# When is a Bossung curve symmetric in focus, and what does a 175° mask do to it?

**Question**

I am calculating the aerial image of equal lines and spaces on an attenuated MoSi mask at 193 nm. I treat the mask as thin, with an absorber phase of 175°. By a Bossung curve I mean line width against defocus $z$ at fixed dose. Which conditions give $I(x,z)=I(x,-z)$, and can an odd aberration such as coma spoil this? What is the smallest model in which I can follow each cause of asymmetry by hand?

**Answer**

In the scalar thin-mask model, a real mask transmission, a centrally symmetric source and an even pupil amplitude give $I(x,z)=I(x,-z)$ for any purely odd aberration. Your mask violates the first premise. Two source points with two beams each suffice to show what every premise does.

### Premises and the general statement

Take scalar waves with time factor $e^{-i\omega t}$ and $k=2\pi/\lambda$, imaged into a uniform medium of index 1. Lengths refer to the image side, and $z$ increases along the light from nominal focus. A thin periodic mask has a transmission $t(\mathbf x)=\sum_{\mathbf g}a_{\mathbf g}e^{ik\mathbf g\cdot\mathbf x}$ that is independent of the angle of incidence.

A source point with transverse direction cosines $\mathbf s$ sends order $\mathbf g$ through the pupil at $\mathbf q=\mathbf s+\mathbf g$. The pupil function is $A(\mathbf q)e^{iW(\mathbf q)}$, with real $A$ and $W$, and $A=0$ for $|\mathbf q|>\mathrm{NA}$, where $\mathrm{NA}<1$. With $\gamma(\mathbf q)=\sqrt{1-|\mathbf q|^2}$, and without the common factor $e^{ik\mathbf s\cdot\mathbf x}$, the field is

$$E_{\mathbf s}(\mathbf x,z)=\sum_{\mathbf g}a_{\mathbf g}\,A(\mathbf s+\mathbf g)\,e^{i[W(\mathbf s+\mathbf g)+kz\gamma(\mathbf s+\mathbf g)+k\mathbf g\cdot\mathbf x]}.\tag{1}$$

The source points are mutually incoherent, with weights $S(\mathbf s)$ that sum to 1, so $I=\sum_{\mathbf s}S(\mathbf s)|E_{\mathbf s}|^2$.

Conjugate (1) and rename $\mathbf g\to-\mathbf g$. A real mask has $a_{-\mathbf g}^*=a_{\mathbf g}$. Even $A$ and $\gamma$ have the same values at $\mathbf s-\mathbf g$ as at $-\mathbf s+\mathbf g$. An odd $W$ obeys $-W(\mathbf s-\mathbf g)=W(-\mathbf s+\mathbf g)$. The defocus term keeps the minus sign from the conjugation, so

$$E_{\mathbf s}^*(\mathbf x,z)=E_{-\mathbf s}(\mathbf x,-z).$$

If $S(\mathbf s)=S(-\mathbf s)$, summing the squared moduli gives

$$\boxed{I(\mathbf x,z)=I(\mathbf x,-z).}\tag{2}$$

Constant phases in $t$ or $W$ drop out of $I$. Within these premises, asymmetry therefore needs a non-constant even part of $W$, a relative mask phase other than 0 or $\pi$, or a broken symmetry of source or pupil amplitude.

### The smallest model

Two beams are the fewest that form a fringe, and two source points are the fewest whose weights can differ.

Let the grating have pitch $p$, with a clear space of width $p/2$ centred on $x=0$. The absorber transmits $\tau e^{i\varphi}$, where $0<\tau<1$ and positive $\varphi$ is a delay. Integration over one period gives

$$a_0=\frac{1+\tau e^{i\varphi}}{2},\qquad a_1=a_{-1}=\frac{1-\tau e^{i\varphi}}{\pi}.$$

Since $a_1a_0^*=(1-\tau^2-2i\tau\sin\varphi)/2\pi$, the first orders lead or lag the zeroth by the phase

$$\delta=\arg(a_1a_0^*)=-\arctan\frac{2\tau\sin\varphi}{1-\tau^2}.\tag{3}$$

Place two poles on the $x$ axis of the source at $\mp s$, with $s>0$ and weights $S_\pm$, and put $r=\lambda/p-s$. Require that $s$ and $|r|$ lie below NA, while $s+\lambda/p$ and $2\lambda/p-s$ lie above it. The pole at $\mp s$ then passes two beams: order 0 at $q=\mp s$ and order $\pm1$ at $q=\pm r$.

Split $W$ into even and odd parts $W_e$ and $W_o$, and define

$$\Phi_e=W_e(r)-W_e(s),\qquad \Phi_o=W_o(r)+W_o(s),\qquad \beta=k\left(\sqrt{1-r^2}-\sqrt{1-s^2}\right),$$

$$u=\frac{2\pi x}{p}+\Phi_o,\qquad \psi=\delta+\Phi_e+\beta z.$$

By (1), the phase of order $\pm1$ relative to order 0 is $\psi\pm u$. Adding the two fringes gives

$$I=B+C_+\cos(u+\psi)+C_-\cos(u-\psi),\tag{4}$$

with

$$C_\pm=2S_\pm|a_0a_1|\,A(\mp s)A(\pm r),\qquad B=\sum_\pm S_\pm\left[|a_0|^2A(\mp s)^2+|a_1|^2A(\pm r)^2\right].$$

Defocus slides the two fringes in opposite directions. The odd aberration slides them together, by an amount independent of $z$. The phase $\delta$ and the even aberration enter through $\psi$, in the same way as defocus. The mask phase $\varphi$ sets $\delta$ and also enters $B$ and $C_\pm$ through $|a_0|$ and $|a_1|$.

With $\psi_0=\delta+\Phi_e$, subtraction gives

$$I(x,z)-I(x,-z)=-2\sin\beta z\,\Big[(C_++C_-)\sin\psi_0\cos u+(C_+-C_-)\cos\psi_0\sin u\Big].\tag{5}$$

Take $\beta\neq0$ and $C_\pm>0$. Because $\cos u$ and $\sin u$ are independent functions, (5) vanishes for all $x$ and $z$ if and only if

$$\sin(\delta+\Phi_e)=0\quad\text{and}\quad C_+=C_-.\tag{6}$$

### The Bossung curve

Combine the fringes as $I=B+M\cos(u+\chi)$. For $|\psi|<\pi/2$,

$$M=\sqrt{C_+^2+C_-^2+2C_+C_-\cos2\psi},\qquad \chi=\arctan\left(\frac{C_+-C_-}{C_++C_-}\tan\psi\right).$$

Define the line as the region where $I$ is below a threshold $I_t$, so that a fixed dose means a fixed $I_t$. For $|B-I_t|<M$, the width of the line and the displacement of its centre from $x=p/2$ are

$$L=\frac p\pi\arccos\frac{B-I_t}{M},\qquad X=-\frac{p}{2\pi}(\Phi_o+\chi).\tag{7}$$

$M$ is even in $\psi$ and has a maximum at $\psi=0$. At each dose the Bossung curve is therefore symmetric about the plane

$$z_0=-\frac{\delta+\Phi_e}{\beta}.\tag{8}$$

### Numbers

The following parameters are assumed, so the results belong to this model mask and lens:

- absorber intensity transmission $\tau^2$ = 0.06;
- NA = 0.85, with $A=1$ inside the pupil;
- poles of equal weight at $s$ = 0.6;
- pitch 220 nm and threshold $I_t$ = 0.2;
- observation planes at $\pm z_1$, with $z_1$ = 150 nm.

Then $r$ = 0.277, the two-beam conditions hold, and $1/\beta$ = 191 nm. At your mask phase, $\delta$ = -2.60°, $B$ = 0.300, and the maximum of $M$ is 0.300.

The table starts from a real mask and changes one thing at a time. It uses an assumed aberration coefficient $c$ = 0.5 rad and an assumed unequal weight $S_+$ = 0.55, with $S_-=1-S_+$. All entries are in nm.

| Case | $L(-z_1)$ | $L(+z_1)$ | $X(-z_1)$ | $X(+z_1)$ |
|---|---|---|---|---|
| $\varphi=\pi$, $W=0$ | 75.7 | 75.7 | 0 | 0 |
| Coma, $W=cq^3$ | 75.7 | 75.7 | -4.2 | -4.2 |
| Mask phase 175° | 73.8 | 77.2 | 0 | 0 |
| Spherical aberration, $W=cq^4$ | 73.1 | 77.8 | 0 | 0 |
| Unequal poles | 75.9 | 75.9 | 3.5 | -3.5 |

Coma displaces the line equally in both planes and leaves (2) intact. Your mask makes the widths differ by 3.4 nm, because its Bossung curve is centred on $z_0$ = 8.7 nm.

How do the mask phase and the aberrations change the Bossung curve as a whole? The plot shows $L(z)$ from (7) between $-z_1$ and $+z_1$ for equal poles, with $p$ = 220 nm, $I_t$ = 0.2 and $c$ = 0.5 rad for either aberration. The real mask gives a curve centred on $z=0$ with or without coma, while your mask phase moves the maximum to 8.7 nm and spherical aberration moves it to 11.8 nm, each curve remaining symmetric about its own centre (8).

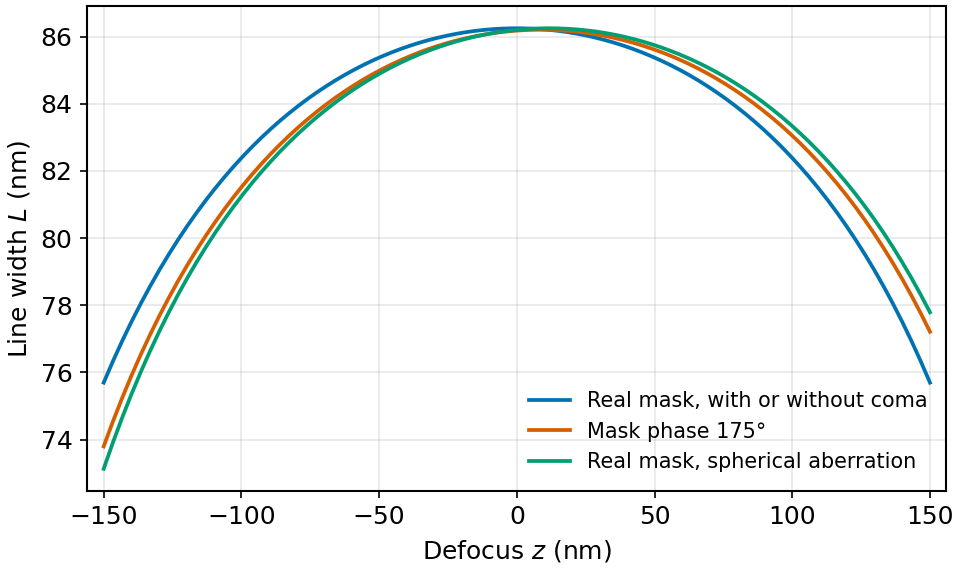

This offset depends on pitch, since $\beta$ changes sign where $r=s$, at $p=\lambda/2s$ = 160.8 nm. For a second assumed pitch of 140 nm, which also meets the two-beam conditions, the same mask gives $z_0$ = -8.1 nm. A single change of focus cannot bring both of these centres to $z=0$.

### Comparison with the theorem

The premises of (2) imply the conditions (6) one by one. A real mask gives $\delta=0$, a purely odd aberration gives $\Phi_e=0$, and a symmetric source with an even pupil amplitude gives $C_+=C_-$. The odd phase $\Phi_o$ does not appear in (6). The fringe $\cos(u+\beta z)$ of one pole then turns into that of the other under $z\to-z$, which is the pairing of $\mathbf s$ with $-\mathbf s$ in the general proof.

The model also shows that breaking a premise is necessary for asymmetry but not sufficient. At $p=\lambda/2s$ the image is independent of $z$ for any mask phase. At other pitches with $C_+=C_-$, an even aberration with $\Phi_e=-\delta$ restores the symmetry.

Finally, a symmetric Bossung curve does not imply a symmetric image. With $\psi_0=0$ and $C_+\neq C_-$, whether from unequal poles or from an uneven pupil amplitude, $M$ is even in $z$ while $\chi$ is odd. The line then has equal widths at $\pm z$ but different positions, as in the last row of the table.